## Can two temperatures give me both EG and XTI of a germanium diode?

> I'm fitting the saturation current of a germanium diode with
> $$I_S(T)=C\left(\frac{T}{T_1}\right)^{X}\exp\left(-\frac{E_G}{k_BT}\right),$$
> where $C$, $X$ and $E_G$ are constants. I started with readings at 250 K and 320 K, and my fitter returns a different pair $(E_G,X)$ for each starting guess. I then added a reading at 280 K. The values were made for an exercise and are rounded to four figures:
>
> | Label | $T$ (K) | $I_S$ (A) |
> |---|---|---|
> | 1 | 250 | 4.127 × 10⁻⁹ |
> | 2 | 320 | 1.510 × 10⁻⁵ |
> | 3 | 280 | 2.248 × 10⁻⁷ |
>
> Each current has a standard uncertainty of 0.2 %, rounding included, and each temperature one of 0.02 K. All these errors are independent. What are $E_G$ and $X$, and how far can I trust them? Could I just set $E_G$ to the tabulated gap?

## Answer

Your fitter isn't broken. Two temperatures fix one combination of $E_G$ and $X$. The third separates them, but it does so through a small curvature that magnifies the errors.

### What the first two readings fix

Take the logarithm of the current ratio, so that $C$ cancels:

$$\ln\frac{I_2}{I_1}=X\ln\frac{T_2}{T_1}+\frac{E_G}{k_B}\,\Delta,\qquad \Delta=\frac1{T_1}-\frac1{T_2}=\frac{T_2-T_1}{T_1T_2}.$$

Multiplying by $k_B/\Delta$ gives

$$E_*\equiv\frac{k_B}{\Delta}\ln\frac{I_2}{I_1}=E_G+Xk_BT_*,\qquad T_*=\frac{T_1T_2}{T_2-T_1}\ln\frac{T_2}{T_1}.$$

There is a direct reading of this. The local slope of $\ln I_S$ against $-1/(k_BT)$ is $E_G+Xk_BT$. Two readings give its average over $1/T$, and $T_*$ is the average of $T$ over that same variable.

For your data $T_*=$ 282.1 K and $E_*=$ 0.8080 eV. Whatever $X$ you choose, $E_G=E_*-Xk_BT_*$ reproduces the ratio, and $C$ then sets the absolute current. Raising $X$ by 1 lowers $E_G$ by 24.3 meV.

### What the third reading adds

Write $1/T_3$ as a weighted mean of the other two reciprocals:

$$\frac1{T_3}=\frac{w}{T_1}+\frac{1-w}{T_2},\qquad w=\frac{1/T_3-1/T_2}{\Delta}.$$

Subtracting the same weighted mean of the logarithms removes both $C$ and $E_G$:

$$\ln I_3-w\ln I_1-(1-w)\ln I_2=XG,$$

$$G=\ln\frac{T_3}{T_1}-(1-w)\ln\frac{T_2}{T_1}.$$

Here $w=$ 0.510 and $G=$ −0.00758. Every pair on the two-temperature line therefore predicts its own current at 280 K:

| $X$ | $E_G$ (eV) | predicted $I_3$ (A) |
|---|---|---|
| 0 | 0.808 | 2.296 × 10⁻⁷ |
| 2 | 0.759 | 2.261 × 10⁻⁷ |
| 4 | 0.711 | 2.227 × 10⁻⁷ |
| 6 | 0.662 | 2.194 × 10⁻⁷ |

One unit of $X$ changes the prediction by a mere 0.76 %. Solving for the parameters with your reading gives

$$X=\frac{\ln I_3-w\ln I_1-(1-w)\ln I_2}{G},\qquad E_G=E_*-Xk_BT_*,$$

that is, $X=$ 2.78 and $E_G=$ 0.741 eV.

**Why is $G$ so small?** As a function of $u=1/T$, $\ln T=-\ln u$ has second derivative $1/u^2$. The error formula for linear interpolation then gives

$$G=-\frac{w(1-w)\Delta^2}{2\xi^2}$$

for some $\xi$ between $1/T_2$ and $1/T_1$. At fixed $w$ and for a narrow range around a given temperature, $G$ shrinks as the square of the range in $1/T$.

The curves meet at 250 K and 320 K and sag only slightly in between, more so for larger $X$. Each shows the current for a pair on the two-temperature line, divided by the current for the pair with $X=0$, with $I_1$ and $I_2$ held at your values. Your reading at 280 K falls between the curves for $X=2$ and $X=4$.

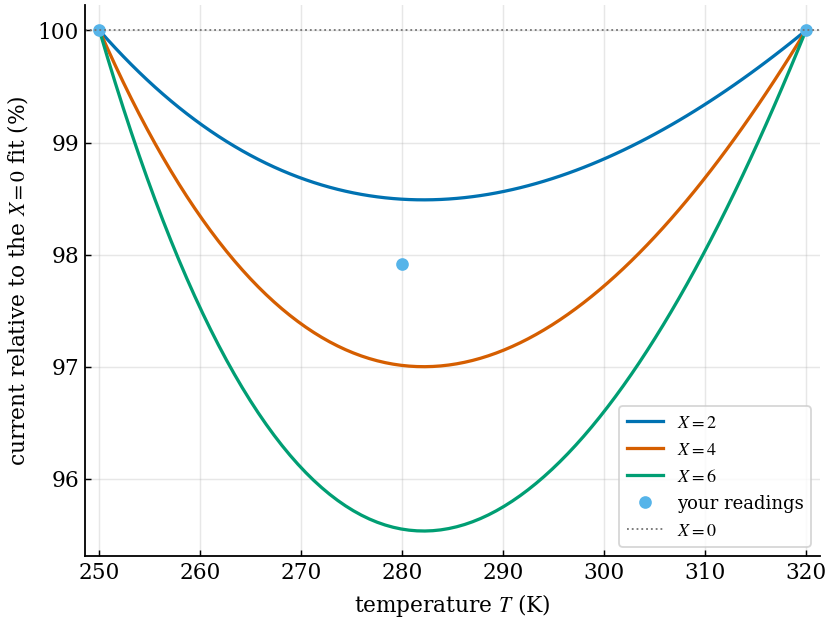

### How the errors carry through

Let $\delta$ denote a small error, and keep first order. A temperature error acts through the slope of the logarithm,

$$m_i=\left.\frac{d\ln I_S}{dT}\right|_{T_i}=\frac{X}{T_i}+\frac{E_G}{k_BT_i^2}.$$

Varying the model equation at each reading shows that current and temperature errors enter together as

$$\eta_i=\delta\ln I_i-m_i\,\delta T_i=\delta\ln C+\ln\frac{T_i}{T_1}\,\delta X-\frac{\delta E_G}{k_BT_i}.$$

The same eliminations as before yield

$$\delta X=\frac{\eta_3-w\eta_1-(1-w)\eta_2}{G},$$

$$\delta E_G+k_BT_*\,\delta X=\frac{k_B}{\Delta}(\eta_2-\eta_1).$$

The second line has no $1/G$. It is the error of the well-fixed combination, with $T_*$ held at its nominal value.

With relative current uncertainty $s_I$ and temperature uncertainty $s_T$, the variance of $\eta_i$ is $v_i=s_I^2+m_i^2s_T^2$. Since the $\eta_i$ are independent,

$$s_X=\frac{\sqrt{v_3+w^2v_1+(1-w)^2v_2}}{|G|}.$$

For $E_G$, collect the coefficient of each $\eta_i$:

$$\delta E_G=\sum_i e_i\eta_i,\qquad s_E=\sqrt{\sum_i e_i^2v_i},$$

$$e_1=-\frac{k_B}{\Delta}+\frac{wk_BT_*}{G},\quad e_2=\frac{k_B}{\Delta}+\frac{(1-w)k_BT_*}{G},\quad e_3=-\frac{k_BT_*}{G}.$$

The results are:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $X$ | 2.78 | 0.51 |
| $E_G$ (eV) | 0.7405 | 0.0124 |
| $E_G+Xk_BT_*$ (eV), $T_*$ held | 0.8080 | 0.0004 |

The current errors alone would give $s_X=$ 0.32, and the temperature errors alone 0.39. So your thermometer contributes more than your ammeter, even at 0.02 K.

The combination is known 28 times more tightly than $E_G$ itself. The correlation coefficient of $E_G$ and $X$ is -0.9994: their errors run almost exactly along the two-temperature line. Quote this correlation with the two uncertainties, because treating them as independent would badly overstate the error of $E_G+Xk_BT_*$.

### Can you insert the tabulated gap?

The compiled gap of germanium is 0.66 eV at 300 K (Wing 2021). Your first two readings accept it without complaint, with $X=$ 6.09. That agreement is no evidence, since they accept any other $E_G$ as well.

The third reading does object. This pair predicts a current 2.5 % below your value at 280 K, and the tabulated gap lies 6.5 standard uncertainties below the fitted $E_G$.

That needn't mean that either number is wrong. Suppose the gap falls linearly, $E(T)=E_0-aT$. Then

$$\exp\left(-\frac{E(T)}{k_BT}\right)=e^{a/k_B}\exp\left(-\frac{E_0}{k_BT}\right).$$

The factor $e^{a/k_B}$ disappears into $C$, and the fitted $E_G$ is the intercept $E_0$, not the gap at 300 K. Under that premise, fixing $E_G$ from a table requires $E_0$; the 300 K gap is too small by $a\times 300\ \mathrm{K}$, and $X$ would absorb the difference.